Choosing a gate-oxide screening voltage: predict, then calculate

The model

A trench SiC MOSFET is screened on the wafer: its gate receives one voltage pulse of length t_s, and devices whose oxide breaks down are discarded. How high must the pulse voltage V_s be?

In the effective-thinning model, a defect acts as a spot where the oxide has a reduced thickness d. At gate voltage V its field is V/d, and its time to breakdown is

t = t_0 exp(−g V/d).

Here t_0 is a time prefactor and g is the field acceleration. Four premises hold throughout:
• t_0 and g have the same values in the screen and in use, and for every defect.
• The use voltage V_u and the pulse voltage V_s are constant while applied.
• The times obey t_s < t_L < t_0, where t_L is the required life.
• Damage left by the pulse in surviving devices is neglected.

Define two positive logarithms:

A = ln(t_0/t_s), B = ln(t_0/t_L), with A > B.

Step 1. A defect fails in use within t_L if t_0 exp(−g V_u/d) ≤ t_L. This means d ≤ d_c, with

d_c = g V_u/B.

Step 2. The pulse breaks a defect if t_0 exp(−g V_s/d) ≤ t_s. This means that its field V_s/d is at least A/g.

Step 3. Among the defects to be removed, the one with d = d_c has the lowest field and is the hardest to break. The pulse removes them all if V_s ≥ (A/g) d_c. Inserting d_c gives

V_s/V_u ≥ A/B = ln(t_0/t_s)/ln(t_0/t_L).

From here on, V_s denotes the smallest voltage that meets this condition. Keep its two factors in view:

V_s = (field that breaks a defect within the pulse) × (thickness of the critical defect) = (A/g) × d_c.

For each change below, ask which factor moves.

The starting point

The pulse lasts 10 s, the use voltage is 18 V and the required life is 6 × 10⁸ s, or 19.0 years of 3.15576 × 10⁷ s each. The model oxide has an assumed prefactor t_0 = 10¹⁸ s, an assumed acceleration g = 35 nm/V and an assumed full thickness of 50 nm.

Then A = 39.1 and B = 21.2. The critical thickness is 29.7 nm, the ratio V_s/V_u is 1.84, and V_s = 33.2 V. The full-thickness oxide is thicker than d_c, so it outlasts the pulse.

At the critical thickness d_c, the curve for the use voltage crosses the required life t_L, and the curve for the screening voltage crosses the pulse length t_s. The curves show the time to breakdown against the thickness d at V_u = 18 V and V_s = 33.2 V, with t_0 = 10¹⁸ s and g = 35 nm/V held fixed. Defects to the left of d_c would fail within the required life, and the pulse breaks them all.

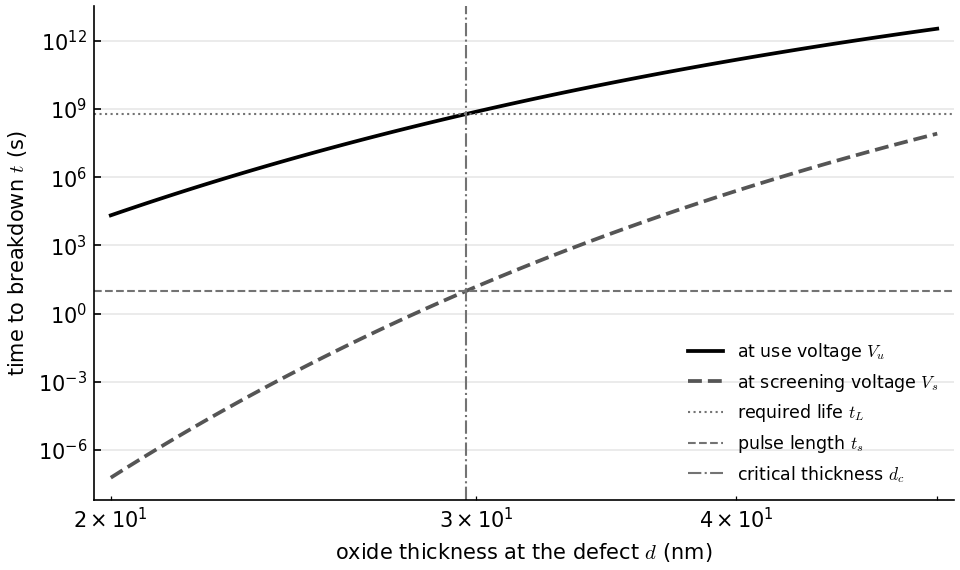

Each change below starts again from these values.

Change 1: the pulse is ten times shorter

Stop and predict: does V_s rise or fall? Does it change tenfold?

Reasoning. The use conditions are untouched, so d_c stays put. The critical defect must now break sooner, which takes a higher field. V_s rises. Time enters through a logarithm, so a tenfold cut adds ln 10 to A instead of multiplying it by ten.

Calculation. The change is

ΔV_s = +V_u ln 10/B = +1.95 V.

The new screening voltage is 35.1 V for a pulse of 1 s.

Change 2: the required life is halved

Stop and predict the sign. Then decide which lowers V_s more: halving the required life, or doubling the pulse length?

Reasoning. With a shorter required life, some defects no longer need to be removed. The critical defect is thinner, while the field needed to break it within the pulse is unchanged. V_s falls.

Calculation. B grows by ln 2, so

ΔV_s = V_u A/(B + ln 2) − V_u A/B = −V_s ln 2/(B + ln 2) = −1.05 V.

The new value is 32.1 V. Doubling the pulse length instead lowers A by ln 2 and gives

ΔV_s = −V_u ln 2/B = −0.588 V.

The first reduction divided by the second is A/(B + ln 2). This exceeds 1 whenever t_s < t_L/2, as it does here. Halving the life therefore lowers the voltage more.

Change 3: the use voltage drops to 15 V

Stop and predict: does V_s drop by the same number of volts as V_u, by fewer or by more?

Reasoning. A lower use voltage makes the critical defect thinner in proportion. The breaking field A/g does not depend on V_u. V_s therefore falls in proportion to V_u, and each volt removed from V_u removes A/B volts from V_s. Since A > B, that is more than one volt.

Calculation. V_u falls by 3 V, and V_s falls by 5.53 V to 27.7 V.

Change 4: the prefactor t_0 is ten times larger

Stop and predict. Every defect now lives ten times longer at a given field. Does the screen need more voltage?

Reasoning. Two effects compete. The breaking field rises, because defects resist the pulse for longer. The critical defect gets thinner, because fewer defects fail in use. To see which effect wins, note that A and B both gain the same amount, ln 10. Adding one positive amount to the top and bottom of a fraction greater than 1 moves it towards 1. The thinning wins, and V_s falls.

Calculation.

ΔV_s = V_u (A + ln 10)/(B + ln 10) − V_u A/B = −(V_s − V_u) ln 10/(B + ln 10) = −1.49 V.

The new value is 31.7 V. The factor V_s − V_u shows that it is the excess over the use voltage that shrinks.

Change 5: the acceleration g grows by a factor of 1.2

Stop and predict: which of the two factors moves, and which way?

Reasoning. Both move. Stronger acceleration lowers the breaking field A/g by this factor. It also raises the critical thickness g V_u/B by the same factor. The product does not change.

Calculation. The critical thickness grows from 29.7 nm to 35.6 nm, while V_s remains 33.2 V. The same voltage now removes thicker defects, and these are exactly the additional ones that would fail in use.

A last change: a short pulse with no extra voltage

Suppose the pulse is again ten times shorter, but the voltage must stay at the original V_s. What life does the screen now cover?

Stop and predict: is the covered life shorter by a factor of ten, by less or by more?

Reasoning. A shorter pulse at the same voltage leaves some thicker defects in place, so the covered life t_L′ is shorter than t_L. These defects face a lower field in use than in the screen. A change of thickness therefore shifts the logarithm of their life less in use than in the screen. The covered life should shrink by less than a factor of ten.

Calculation. Holding V_s/V_u = A/B fixed requires

(A + ln 10)/ln(t_0/t_L′) = A/B.

Hence ln(t_0/t_L′) = B + (B/A) ln 10. Since B/A = V_u/V_s,

t_L′ = t_L × 10^(−V_u/V_s).

The exponent has a magnitude below 1, which confirms the prediction. The covered life drops to 0.287 of its original value, from 19.0 years to 5.45 years.

Summary of the changes in V_s

• Pulse ten times shorter: +1.95 V
• Required life halved: −1.05 V
• Use voltage lowered to 15 V: −5.53 V
• Prefactor ten times larger: −1.49 V
• Acceleration larger by a factor of 1.2: no change

These voltages belong to the model oxide with its assumed t_0. The signs follow from t_s < t_L < t_0 and the stated lifetime law.